# Equal curvatures in the Marcus activation entropy

The electron transfer

$$\mathrm{Fe(H_2O)_6^{2+}+Ru(bpy)_3^{3+}\rightarrow Fe(H_2O)_6^{3+}+Ru(bpy)_3^{2+}},$$

with bpy = 2,2′-bipyridine, is treated here as a model pair whose activation enthalpy lies near zero. In classical Marcus theory the activation entropy of such a pair follows from two parabolas of equal curvature. Below, that equality is dropped, the first correction is derived, and its size is computed for the model pair. The correction changes the barrier by less than a tenth, yet it reverses the sign of the activation enthalpy.

## Premises and conventions

All energies are free energies per reacting pair at constant pressure. The two ions are already in contact, so no work of approach enters. One classical coordinate $q$ describes the nuclear arrangement, with $q=0$ at the reactant minimum and $q=1$ at the product minimum. The two free-energy curves are

$$G_R(q)=\lambda_R q^2,\qquad G_P(q)=\Delta G^0+\lambda_P(1-q)^2 .$$

Here $\lambda_R$ is the climb on the reactant curve from $q=0$ to $q=1$, and $\lambda_P$ is the climb on the product curve from $q=1$ to $q=0$. The electron transfers where the curves cross. The activation free energy $\Delta G^*$ is the height of the crossing above the reactant minimum, and the rate contains the factor $\exp(-\Delta G^*/k_BT)$. The width of the reactant well, which normalises the reactant population, is counted in the prefactor.

With $\lambda$ the mean of $\lambda_R$ and $\lambda_P$, define

$$x=\frac{\Delta G^0}{\lambda},\qquad \Delta S^0=-\frac{d\Delta G^0}{dT},\qquad S_\lambda=-\frac{d\lambda}{dT}.$$

The corresponding enthalpies are $\Delta H^0=\Delta G^0+T\Delta S^0$ and $H_\lambda=\lambda+TS_\lambda$.

## Where the assumption enters

Set $\lambda_R=\lambda_P=\lambda$. The crossing condition is then

$$\lambda q^2=\Delta G^0+\lambda(1-q)^2 .$$

The terms in $q^2$ cancel. This is the step that needs equal curvatures. It leaves a linear equation with the solution $q_0=(1+x)/2$, so that

$$\Delta G^*=\lambda q_0^2=\frac{(\lambda+\Delta G^0)^2}{4\lambda}.$$

The partial derivatives of this barrier are

$$\frac{\partial\Delta G^*}{\partial\Delta G^0}=\frac{1+x}{2},\qquad \frac{\partial\Delta G^*}{\partial\lambda}=\frac{1-x^2}{4}.$$

Since $\Delta S^*=-d\Delta G^*/dT$, the chain rule gives

$$\Delta S^*=\tfrac12(1+x)\,\Delta S^0+\tfrac14(1-x^2)\,S_\lambda .$$

Adding $T\Delta S^*$ to $\Delta G^*$ gives the activation enthalpy with the same two weights:

$$\Delta H^*=\tfrac12(1+x)\,\Delta H^0+\tfrac14(1-x^2)\,H_\lambda .$$

For $-1<x<1$ both weights are positive. A sufficiently negative $\Delta H^0$ therefore cancels a positive $H_\lambda$, and $\Delta H^*$ becomes zero or negative while $\Delta G^*$ stays positive.

## The first correction

Let the curvatures differ, and measure the difference by

$$\eta=\frac{\lambda_P-\lambda_R}{\lambda},\qquad \lambda_R=\lambda\left(1-\frac{\eta}{2}\right),\qquad \lambda_P=\lambda\left(1+\frac{\eta}{2}\right).$$

A positive $\eta$ means that the product curve is the stiffer one. Now the quadratic terms survive in the crossing condition, which becomes

$$2q-1=x+\frac{\eta}{2}\left[q^2+(1-q)^2\right].$$

To first order in $\eta$, the bracket may be evaluated at $q_0$, where it equals $(1+x^2)/2$. The crossing moves to

$$q=q_0+\frac{\eta}{8}(1+x^2).$$

Two effects change the barrier $\lambda_R q^2$: the crossing moves along the curve, and the reactant curve itself changes its stiffness. Their sum is

$$\Delta G_1^*=\eta\lambda\left[\frac{(1+x)(1+x^2)}{8}-\frac{(1+x)^2}{8}\right]=-\frac{\eta}{8}\,\Delta G^0\,(1-x^2).$$

For $\eta>0$ and $-1<x<0$ this is positive: to first order in $\eta$, a stiffer product curve raises the barrier of such a downhill reaction when the mean $\lambda$ is held fixed.

The reverse reaction supplies a check. Exchanging reactants and products changes the signs of both $\Delta G^0$ and $\eta$, which leaves $\Delta G_1^*$ unchanged. The forward barrier minus the reverse barrier therefore remains $\Delta G^0$.

Next, take $\eta$ to be independent of temperature, so that both curvatures scale alike. Writing the correction as $-(\eta/8)\left[\Delta G^0-(\Delta G^0)^3/\lambda^2\right]$ and differentiating gives the correction to the activation entropy:

$$\Delta S_1^*=-\frac{\eta}{8}\left[(1-3x^2)\,\Delta S^0+2x^3S_\lambda\right].$$

The enthalpy correction $\Delta H_1^*=\Delta G_1^*+T\Delta S_1^*$ is

$$\Delta H_1^*=-\frac{\eta}{8}\left[(1-3x^2)\,\Delta H^0+2x^3H_\lambda\right].$$

At $\Delta G^0=0$ the barrier correction vanishes, but the entropy correction is $-\eta\,\Delta S^0/8$. An unchanged barrier at one temperature thus does not imply an unchanged activation entropy.

## Parameters of the model pair

The temperature is 298 K. The following values are assumed parameters of the model, not measured properties of the two complexes:

- reaction free energy $\Delta G^0$: −0.5 eV
- reaction entropy $\Delta S^0$: −1.75 meV/K
- inner-shell part $\lambda_i$ of the mean reorganisation energy: 0.5 eV, independent of temperature
- outer part $\lambda_o$ from the liquid: 1.0 eV
- curvature difference $\eta$: 0.2

The entropy $S_\lambda$ comes from a dielectric continuum, in which

$$\lambda_o=g\left(\frac{1}{\varepsilon_{op}}-\frac{1}{\varepsilon_s}\right),$$

where $\varepsilon_{op}$ and $\varepsilon_s$ are the optical and static relative permittivities. The positive factor $g$ contains the transferred charge and the geometry, and is held constant. Differentiation gives

$$\frac{d\lambda_o}{dT}=g\left[\frac{1}{\varepsilon_s^2}\frac{d\varepsilon_s}{dT}-\frac{1}{\varepsilon_{op}^2}\frac{d\varepsilon_{op}}{dT}\right].$$

If both permittivities fall on heating, the two terms have opposite signs. The derivative is positive when the optical term is the larger in magnitude and negative when the static term is.

The model liquid has assumed permittivities $\varepsilon_s$ = 80 and $\varepsilon_{op}$ = 1.8, with assumed slopes of −0.36 per kelvin and -3 × 10⁻⁴ per kelvin. The optical term wins. The result is $d\lambda/dT$ = 0.0669 meV/K, hence $S_\lambda$ = −0.0669 meV/K.

## Size of the correction

The total reorganisation energy is 1.5 eV, and $x$ = −0.333. For equal curvatures, the two parts of the activation enthalpy are

- $\tfrac12(1+x)\Delta H^0$ = -340.5 meV
- $\tfrac14(1-x^2)H_\lambda$ = 328.9 meV

They nearly cancel, and this is why a modest correction matters. The table gives each quantity in meV, rounded separately.

| Quantity | Equal curvatures | First correction | Sum | Full crossing |
|---|---:|---:|---:|---:|
| $\Delta G^*$ | 166.7 | 11.1 | 177.8 | 175.2 |
| $T\Delta S^*$ | -178.3 | 8.7 | -169.6 | -168.9 |
| $\Delta H^*$ | -11.6 | 19.8 | 8.2 | 6.3 |

The last column does not expand in $\eta$. It uses the root of the quadratic crossing condition that tends to $q_0$ as $\eta\to0$:

$$q=\frac{\lambda_P+\Delta G^0}{\lambda_P+\sqrt{\lambda_P^2-\eta\lambda(\lambda_P+\Delta G^0)}} .$$

The barrier is $\lambda_Rq^2$, and its temperature derivative at fixed $\eta$ supplies the entropy. The full crossing confirms the positive sign of the corrected enthalpy.

The correction to $\Delta G^*$ is 6.7 percent of the equal-curvature barrier. At this temperature it multiplies the factor $\exp(-\Delta G^*/k_BT)$ by 0.649. The correction to $\Delta H^*$, by contrast, is larger than the magnitude of the uncorrected enthalpy and has the opposite sign.

## Consequence for the temperature dependence

The Gibbs–Helmholtz relation gives

$$\frac{d}{dT}\left(-\frac{\Delta G^*}{k_BT}\right)=\frac{\Delta H^*}{k_BT^2}.$$

The sign of $\Delta H^*$ thus decides whether the exponential factor rises or falls on heating. To follow this over a finite interval, heat the model pair from 298 K to 318 K with $\Delta S^0$, $S_\lambda$ and $\eta$ held constant. The exponential factor is multiplied by

- 0.9646 for equal curvatures
- 1.013 with the first correction

The first value describes a fall and the second a rise.

The first-order formula also gives the curvature difference at which the activation enthalpy passes through zero. Setting $\Delta H^*+\Delta H_1^*=0$, with $\Delta H^*$ the equal-curvature value, yields

$$\eta_0=\frac{8\,\Delta H^*}{(1-3x^2)\Delta H^0+2x^3H_\lambda}.$$

For the model pair $\eta_0$ = 0.117, which corresponds to a ratio $\lambda_P/\lambda_R$ of 1.12.

The curvature difference $\eta$ is varied in the figure, which shows the activation enthalpy from the first-order formula and from the full crossing at 298 K, with $\Delta G^0$ = −0.5 eV, $\Delta S^0$ = −1.75 meV/K, $\lambda$ = 1.5 eV and $S_\lambda$ = −0.0669 meV/K held fixed. Both curves start at the same negative value and rise through zero, the full crossing at a slightly larger $\eta$ than $\eta_0$. Beyond that the first-order line increasingly overestimates the enthalpy.

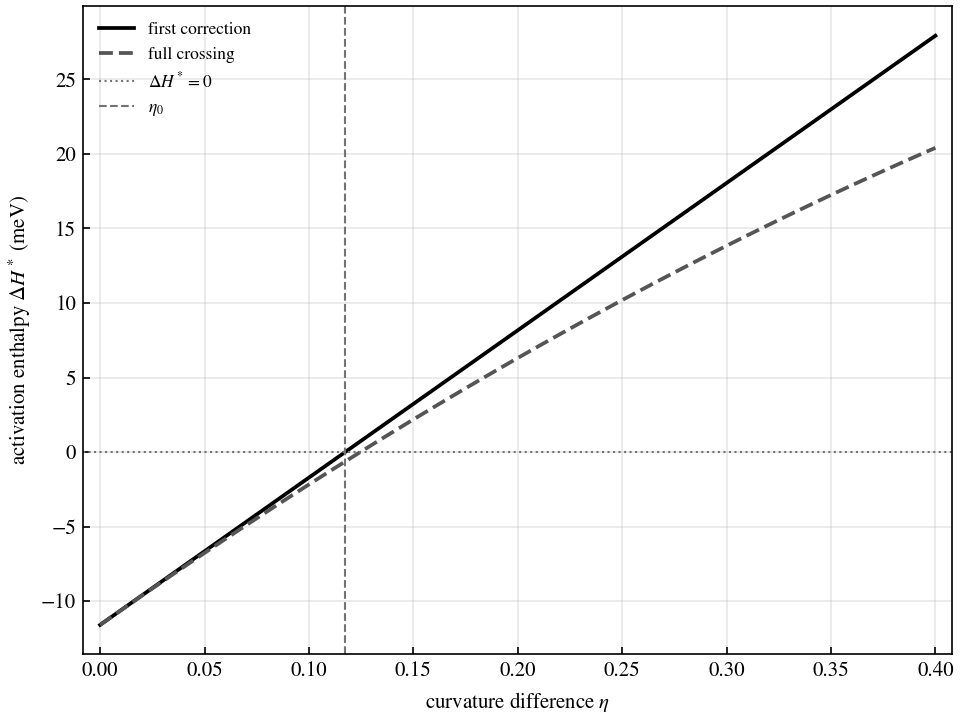

## Using an equilibrium constant as input

In the formulas above, $\Delta G^0$ is the difference between the two minima. An equilibrium constant compares populations, and a stiffer well holds a smaller population at the same depth. Integrating the Boltzmann factor over each parabola gives the population free energy

$$\Delta G_{eq}=\Delta G^0+\frac{k_BT}{2}\ln\frac{\lambda_P}{\lambda_R}.$$

For constant $\eta$ the added term is proportional to $T$. The reaction enthalpy therefore needs no conversion, while the entropy becomes

$$\Delta S^0=\Delta S_{eq}+\frac{k_B}{2}\ln\frac{\lambda_P}{\lambda_R}.$$

In the model pair this shift is 0.00865 meV/K, less than one percent of the magnitude of $\Delta S^0$. With data from an equilibrium constant, convert the free energy and entropy first, and then apply the activation formulas.